# Spin-pairing energy of an $l^N$ shell

The mean energy of the states of total spin $S$ in a partly filled shell is a linear function of $S(S+1)$. Its slope is $-D$, where $D$ is the spin-pairing parameter. The result rests on these premises and conventions.

- $N$ electrons occupy one shell of orbital angular momentum $l\ge 1$. The shell has $n=2l+1$ orbitals, which share one real, normalised radial function $R(r)$.
- Closed shells are frozen and spherical, and their own energy is the zero of the scale. Each open-shell electron has the same one-electron energy $h$.
- The Hamiltonian is $H=Nh+\sum_{i<j}V_{ij}$, with $V_{ij}$ the Coulomb repulsion, restricted to the configuration $l^N$. It contains no spin–orbit coupling and no external field.
- Spins are in units of $\hbar$. A mean gives every state the same weight, so a term $^{2S+1}L$ counts $(2S+1)(2L+1)$ times. A mean energy is therefore a trace divided by a number of states.

Inside the shell, the multipole expansion of the repulsion reads

$$V_{12}=\sum_{k=0,2,\dots,2l}F^kP_k(\cos\gamma),$$

where $P_k$ is a Legendre polynomial and $\gamma$ is the angle between the two position vectors. Parity and the triangle rule remove the other values of $k$. The Slater integrals are

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty\frac{r_<^k}{r_>^{k+1}}R(r_1)^2R(r_2)^2\,r_1^2r_2^2\,dr_1\,dr_2 .\tag{1}$$

Here $r_<$ and $r_>$ are the smaller and the larger radius, and the superscript on $F^k$ is a label.

## Problem 1. One pair of electrons

Find the mean repulsion $\epsilon_s$ of the singlet states and $\epsilon_t$ of the triplet states of $l^2$. Evaluate $D$, defined by $\epsilon_s-\epsilon_t=2D$.

**Solution.** Let $Q$ exchange the orbitals of the two electrons. The total state is antisymmetric, so a singlet has $Q=+1$ and a triplet has $Q=-1$. The projectors $(1\pm Q)/2$ select $n(n\pm1)/2$ of the $n^2$ orbital product states. With traces taken over these products,

$$\epsilon_{s,t}=\frac{\operatorname{tr}V\pm\operatorname{tr}(VQ)}{n(n\pm1)} .$$

Both traces follow from the addition theorem for spherical harmonics,

$$\sum_m Y_{lm}^*(\Omega_1)Y_{lm}(\Omega_2)=\frac{n}{4\pi}P_l(\cos\gamma).$$

In $\operatorname{tr}V$, each electron carries the spherical density $\sum_m|Y_{lm}|^2=n/4\pi$. The multipoles with $k>0$ integrate to zero, which leaves $\operatorname{tr}V=n^2F^0$. In $\operatorname{tr}(VQ)$, the sum of the addition theorem appears twice:

$$\operatorname{tr}(VQ)=n^2\sum_k w_kF^k,\qquad w_k=\frac12\int_{-1}^{1}P_l(x)^2P_k(x)\,dx=\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2 .$$

The last form is the square of a Wigner $3j$ symbol. Separate the term $w_0=1/n$ and write $G=\sum_{k>0}w_kF^k$. Then $\operatorname{tr}(VQ)=nF^0+n^2G$, and

$$\epsilon_s=F^0+\frac{nG}{n+1},\qquad \epsilon_t=F^0-\frac{nG}{n-1},\qquad D=\frac{n^2}{n^2-1}\,G .\tag{2}$$

The monopole $F^0$ cancels from $D$. The integrand of (1) is non-negative and the weights are squares, so $D$ is positive.

## Problem 2. The parameter for p, d and f shells

Express $D$ in the following parameters.

- For p: the Condon–Shortley parameter $F_2=F^2/25$.
- For d: the Racah parameters $B=F^2/49-5F^4/441$ and $C=5F^4/63$.
- For f: the Racah parameter $E^1=(70F_2+231F_4+2002F_6)/9$, where for this shell $F_2=F^2/15^2$, $F_4=F^4/33^2$ and $F_6=(5/429)^2F^6$.

**Solution.** The weights are integrals of polynomials. For p, $w_2=\frac14\int_{-1}^1x^2(3x^2-1)\,dx=2/15$. The same integration for d and f completes the table.

| Shell | $n^2/(n^2-1)$ | $w_2$ | $w_4$ | $w_6$ |
|---|---|---|---|---|
| p | $9/8$ | $2/15$ | $0$ | $0$ |
| d | $25/24$ | $2/35$ | $2/35$ | $0$ |
| f | $49/48$ | $4/105$ | $2/77$ | 100/3003 |

Insert these in (2). For d, use $5B/2+C=5(F^2+F^4)/98$, which follows from the definitions. The results are

$$\begin{aligned}D_p&=\frac{3}{20}F^2=\frac{15}{4}F_2,\\ D_d&=\frac{5}{84}(F^2+F^4)=\frac76\left(\frac52B+C\right),\\ D_f&=\frac18(70F_2+231F_4+2002F_6)=\frac98E^1 .\end{aligned}\tag{3}$$

## Problem 3. Counting singlet pairs

A state of $N$ electrons has total spin $S$. Find the expected numbers $N_s$ and $N_t$ of singlet and triplet pairs among its $N(N-1)/2$ pairs.

**Solution.** The product $\mathbf s_i\cdot\mathbf s_j$ equals $-3/4$ for a singlet pair and $1/4$ for a triplet pair. The operator $\pi_{ij}=\frac14-\mathbf s_i\cdot\mathbf s_j$ therefore projects on the singlet. Squaring the total spin gives

$$\mathbf S^2=\frac{3N}{4}+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=\frac{N(N+2)}{4}-2\sum_{i<j}\pi_{ij}.$$

Every state of spin $S$ is thus an eigenstate of $\sum_{i<j}\pi_{ij}$, and

$$N_s=\frac12\left[\frac{N(N+2)}{4}-S(S+1)\right],\qquad N_t=\frac{N(N-1)}{2}-N_s .\tag{4}$$

For $S=N/2$ this gives $N_s=0$. For three electrons with $S=1/2$ it gives $N_s=N_t=3/2$.

## Problem 4. The mean energy at fixed spin

Show that the mean energy of all states of spin $S$ is $\bar E(S)=Nh+N_s\epsilon_s+N_t\epsilon_t$.

**Solution.** For $N<2$ there are no pairs and the statement reduces to $\bar E=Nh$. For $N\ge2$, let $\Pi_S$ project on the $g_S$ antisymmetric states of spin $S$. Tracing $\Pi_S/g_S$ over electrons $3,\dots,N$ gives a two-electron density matrix $\rho$ of unit trace. Antisymmetry makes all pairs equivalent, so

$$\bar E(S)=Nh+\frac{N(N-1)}{2}\operatorname{tr}(\rho V_{12}),$$

where this trace covers orbitals and spins.

Now apply one unitary $n\times n$ matrix to the orbitals of every electron, and one rotation to every spin. These operations form the group $U(n)\times SU(2)$. They preserve antisymmetry and commute with $\mathbf S^2$, so they leave $\Pi_S$ unchanged. Hence $\rho$ commutes with the same operations on two electrons.

Under this group the antisymmetric two-electron states split into two inequivalent irreducible representations:

- symmetric orbital pairs times the spin singlet, with $n(n+1)/2$ states;
- antisymmetric orbital pairs times the spin triplet, with $3n(n-1)/2$ states.

By Schur's lemma, $\rho$ is a multiple of the identity within each block and has no elements between them. All singlet pair states then have equal weight and contribute their plain mean $\epsilon_s$. The triplet pair states likewise contribute $\epsilon_t$. The total weights of the blocks are the fractions of singlet and triplet pairs, which proves the statement. The argument uses the invariance of the set of states and does not require $V_{12}$ to be invariant under $U(n)$.

With (4) and $\epsilon_s=\epsilon_t+2D$,

$$\bar E(S)=Nh+\frac{N(N-1)}{2}\,\epsilon_t+D\left[\frac{N(N+2)}{4}-S(S+1)\right].\tag{5}$$

## Problem 5. Referring the energy to the configuration average

Find the mean $\langle S(S+1)\rangle$ and the mean energy $E_{\rm av}$ over all states of $l^N$. Rewrite (5) in terms of them.

**Solution.** The set of all antisymmetric states is invariant under the larger group $U(2n)$, which mixes the $2n$ spin-orbitals. Under this group the $n(2n-1)$ antisymmetric pair states form a single irreducible representation. Schur's lemma gives them equal weights, so the singlet fraction is

$$\frac{n(n+1)/2}{n(2n-1)}=\frac{n+1}{2(2n-1)} .$$

Multiply by $N(N-1)/2$ to obtain $\langle N_s\rangle$, and average (4):

$$\langle S(S+1)\rangle=\frac{N(N+2)}{4}-\frac{N(N-1)(n+1)}{2(2n-1)}=\frac{3N(2n-N)}{4(2n-1)} .$$

Weighting $\epsilon_s$ and $\epsilon_t$ from (2) with the singlet fraction and its complement gives

$$E_{\rm av}=Nh+\frac{N(N-1)}{2}\left[F^0-\frac{nG}{2n-1}\right].\tag{6}$$

Equation (5) is linear in $S(S+1)$, so its average over all states is the same expression with $\langle S(S+1)\rangle$ in that place. Subtract the average from (5) and put $n=2l+1$:

$$\boxed{\begin{aligned}\bar E(S)&=E_{\rm av}+D\,\big[\langle S(S+1)\rangle-S(S+1)\big],\\ \langle S(S+1)\rangle&=\frac{3N(4l+2-N)}{4(4l+1)} .\end{aligned}}\tag{7}$$

Three consequences follow. Since $D>0$, the highest spin has the lowest mean energy. Lowering the spin from $S$ to $S-1$ raises the mean by the spin-pairing energy

$$\bar E(S-1)-\bar E(S)=2SD .\tag{8}$$

Finally, (7) gives the same shift $\bar E(S)-E_{\rm av}$, in units of $D$, for $N$ electrons and for $N$ holes, because $N(4l+2-N)$ is unchanged by $N\to4l+2-N$.

The plot below shows the shift (7) for the highest spin, $S=\frac12\min(N,\,4l+2-N)$, against the filling of the shell, in units of each shell's own $D$; only the points, at whole $N$, are physical. The shift vanishes for a single electron or hole and is symmetric about half filling. There it is deepest, lying below $E_{\rm av}$ by 2.40$\,D$ for p, 6.67$\,D$ for d and 12.9$\,D$ for f.

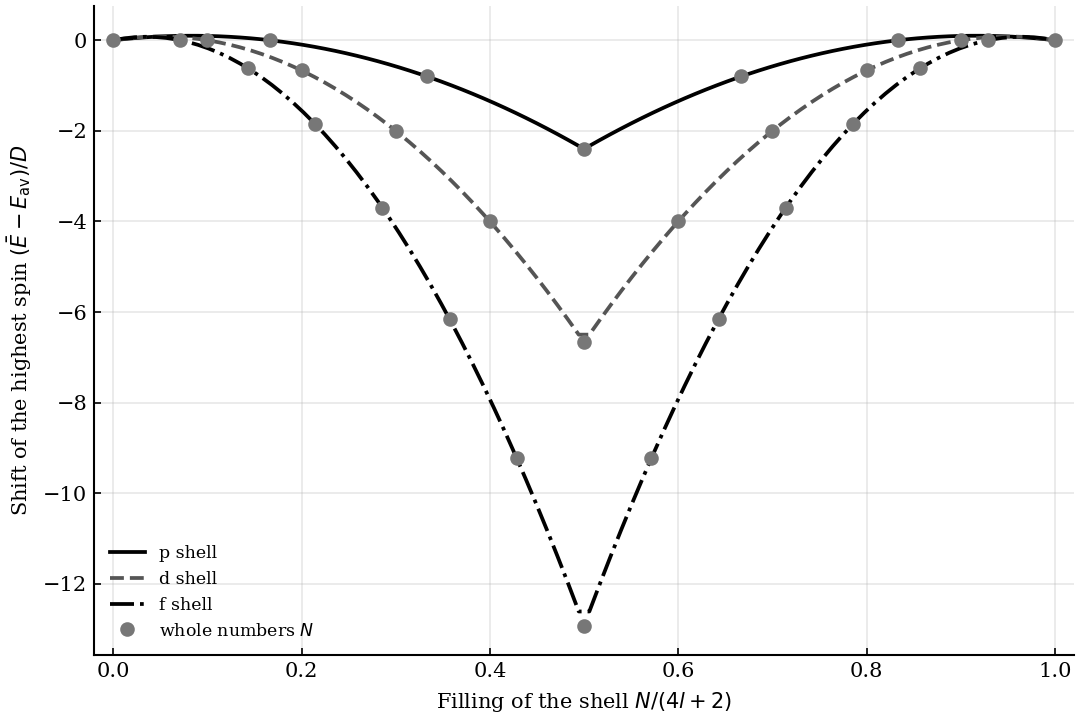

## Problem 6. The p shell, with a check by determinants

List the numbers of states and the shifts for $p^2$, $p^3$ and $p^4$. Check the doublet mean of $p^3$ by summing over Slater determinants.

**Solution.** With $N_\uparrow$ spins up and $N_\downarrow$ down, the spin projection is $M=(N_\uparrow-N_\downarrow)/2$. The number of determinants is $W(M)=\binom{3}{N_\uparrow}\binom{3}{N_\downarrow}$. Each spin multiplet with $S\ge|M|$ supplies one state at $M$, so $g_S=(2S+1)[W(S)-W(S+1)]$. Equation (7) with $l=1$ supplies the shifts.

| Shell | $\langle S(S+1)\rangle$ | $S$ | $g_S$ | $\bar E(S)-E_{\rm av}$ |
|---|---|---|---|---|
| $p^2$, $p^4$ | $6/5$ | $1$ | $9$ | $-4D/5$ |
| $p^2$, $p^4$ | $6/5$ | $0$ | $6$ | $+6D/5$ |
| $p^3$ | $27/20$ | $3/2$ | $4$ | $-12D/5$ |
| $p^3$ | $27/20$ | $1/2$ | $16$ | $+3D/5$ |

In each configuration the shifts, weighted by $g_S$, sum to zero.

For the highest spin, the determinants with $M=S$ have orbital projections $1,0,-1$ in $p^2$ and $p^4$, and $0$ in $p^3$. These states form the single terms $^3P$ and $^4S$, so their mean energies are the term energies themselves.

For the check, omit the common energy $3h$. Averaged over the choice of orbitals, a pair of parallel spins has the repulsion $\epsilon_t=F^0-5F_2$. A pair of opposite spins has no exchange integral and averages to $\operatorname{tr}V/n^2=F^0$.

The nine determinants with $M=1/2$ contain one parallel and two opposite pairs, so their mean is $3F^0-5F_2$. One of the nine states they span belongs to the quartet, whose energy is $3\epsilon_t=3F^0-15F_2$. The other eight are doublet states, with mean

$$\frac{9(3F^0-5F_2)-(3F^0-15F_2)}{8}=3F^0-\frac{15}{4}F_2 .$$

Equation (6) gives $E_{\rm av}=3F^0-6F_2$. Adding $3D/5=9F_2/4$ reproduces this value.

## Problem 7. Carbon, nitrogen and oxygen

Consider free carbon, nitrogen and oxygen atoms in a process plasma, with the configurations $2p^2$, $2p^3$ and $2p^4$. Model each as an isolated atom with $R(r)\propto r\,e^{-\zeta r/a_0}$, where $a_0$ is the Bohr radius. The assumed exponents $\zeta$ are 1.6 for carbon, 1.9 for nitrogen and 2.2 for oxygen, and the energies that follow belong to this model. Find $D$, the shifts and the spin-pairing energies.

**Solution.** With $x=2\zeta r/a_0$, the normalised radial probability is $x^4e^{-x}dx/24$. The two orderings of the radii contribute equally to (1). In terms of the Hartree energy $E_h=e^2/(4\pi\varepsilon_0a_0)$, which is 27.21 eV,

$$F^2=\frac{4\zeta E_h}{24^2}\int_0^\infty dx\,x\,e^{-x}\int_0^x dy\,y^6e^{-y}.$$

Put $y=tx$. The integral over $x$ becomes $8!/(1+t)^9$. The further substitution $u=t/(1+t)$ gives

$$F^2=280\,\zeta E_h\int_0^1\frac{t^6\,dt}{(1+t)^9}=280\,\zeta E_h\int_0^{1/2}u^6(1-u)\,du=\frac{45}{256}\,\zeta E_h .$$

By (3), $D=3F^2/20$, which is proportional to $\zeta$. By (8), the pairing energy is $2D$ for carbon and oxygen and $3D$ for nitrogen. The shifts follow from Problem 6.

| Model quantity | Carbon | Nitrogen | Oxygen |
|---|---|---|---|
| Highest-spin term | $^3P$ | $^4S$ | $^3P$ |
| $F^2$ (eV) | 7.65 | 9.09 | 10.5 |
| $D$ (eV) | 1.15 | 1.36 | 1.58 |
| Shift of the highest-spin term (eV) | −0.918 | −3.27 | −1.26 |
| Shift of the low-spin mean (eV) | 1.38 | 0.818 | 1.89 |
| Spin-pairing energy (eV) | 2.30 | 4.09 | 3.16 |

The parameter $D$ grows from carbon to oxygen in proportion to the assumed exponent. Nitrogen nevertheless has the largest pairing energy and the deepest shift below $E_{\rm av}$, because its half-filled shell reaches $S=3/2$.

## Problem 8. The spin contribution to ionisation

Remove one 2p electron from each model atom, keeping that atom's $h$ and $R(r)$ fixed. Take atom and ion in their highest-spin terms. Find how much the ionisation energy $I$ differs from $I_{\rm av}=E_{\rm av}(N-1)-E_{\rm av}(N)$, and explain the sign for oxygen.

**Solution.** The difference $I-I_{\rm av}$ is the shift of the ion minus the shift of the atom. A single p electron has zero shift by (7), and Problem 6 supplies the others.

| Atom | Transition | $I-I_{\rm av}$ | Model value (eV) |
|---|---|---|---|
| Carbon | $p^2\to p^1$ | $+4D/5$ | 0.918 |
| Nitrogen | $p^3\to p^2$ | $+8D/5$ | 2.18 |
| Oxygen | $p^4\to p^3$ | $-8D/5$ | −2.53 |

The change of sign follows from the pair count (4). The highest-spin terms of $p^1$, $p^2$ and $p^3$ have $N_s=0$, whereas the triplet of $p^4$ has $N_s=2$. Each singlet pair adds $2D$ to the energy, so (5) gives

$$I=\begin{cases}-h-(N-1)\,\epsilon_t,&N=2,\ 3,\\ -h-3\epsilon_t-4D,&N=4.\end{cases}$$

For carbon and nitrogen, ionisation removes triplet pairs and leaves the singlet count at zero. For oxygen it also removes the singlet character of two pairs. This lowers the ionisation energy of the model oxygen atom by $4D$, or 6.31 eV, below the value $-h-3\epsilon_t$ that triplet pairs alone would give.